# Growth temperature for the faster run

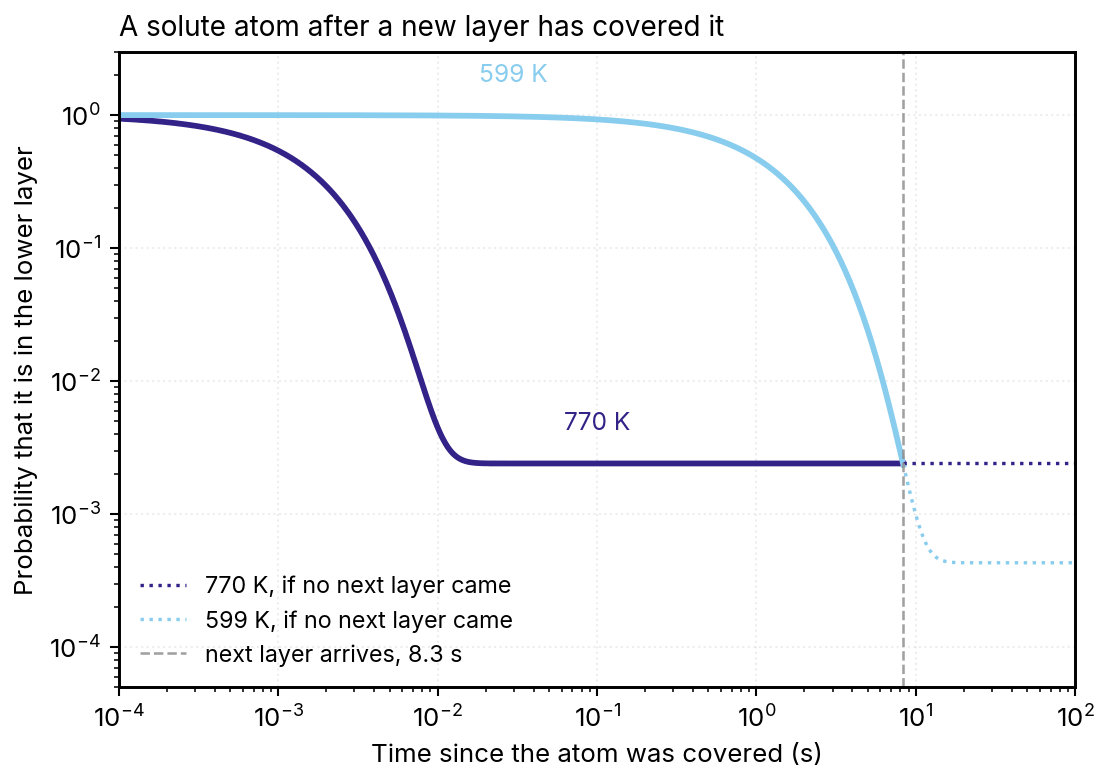

Hi Nomvula,

Take 770 K if you want to double the growth rate and still keep the solute riding on the surface. At the present rate, 0.12 monolayers per second, either temperature would do: the curves meet almost exactly at the dashed line, where the next layer seals in whatever is still below.

Follow one solute atom to see why they part company when you speed up. The curves come from a two-layer exchange model for a model alloy. The atom has just been covered, and it can swap up to the surface or back down, with the way down costing 0.4 eV more.

At 770 K the dark curve drops to 1/e after about 1.6 ms, then flattens near 0.0024. The flat part is busy. In the steady state, the atom goes down about as often as it comes up, so the rate of going down is roughly

$$\frac{0.0024}{0.0016\ \text{s}} \approx 1.5\ \text{s}^{-1}.$$

Over 8.3 s that makes about 12 trips down, each normally undone within milliseconds. The atom is lost only if the next layer catches it during one of them.

At 599 K the light blue curve is still falling steeply at the dashed line. Here an atom that gets sealed in has most likely never made it up at all. It ran out of time.

Now double the rate, so that the next layer arrives at 4.2 s. Go up the light blue curve to that time and read its height: that is the fraction of the surface solute you would leave behind with every layer. The dark curve at 4.2 s hasn't moved.

The choice flips if you can go slower instead. With 20 s per layer, the dotted continuations put the loss at 599 K between five and six times below that at 770 K.

So: 770 K for the fast run.

Best,
Matteo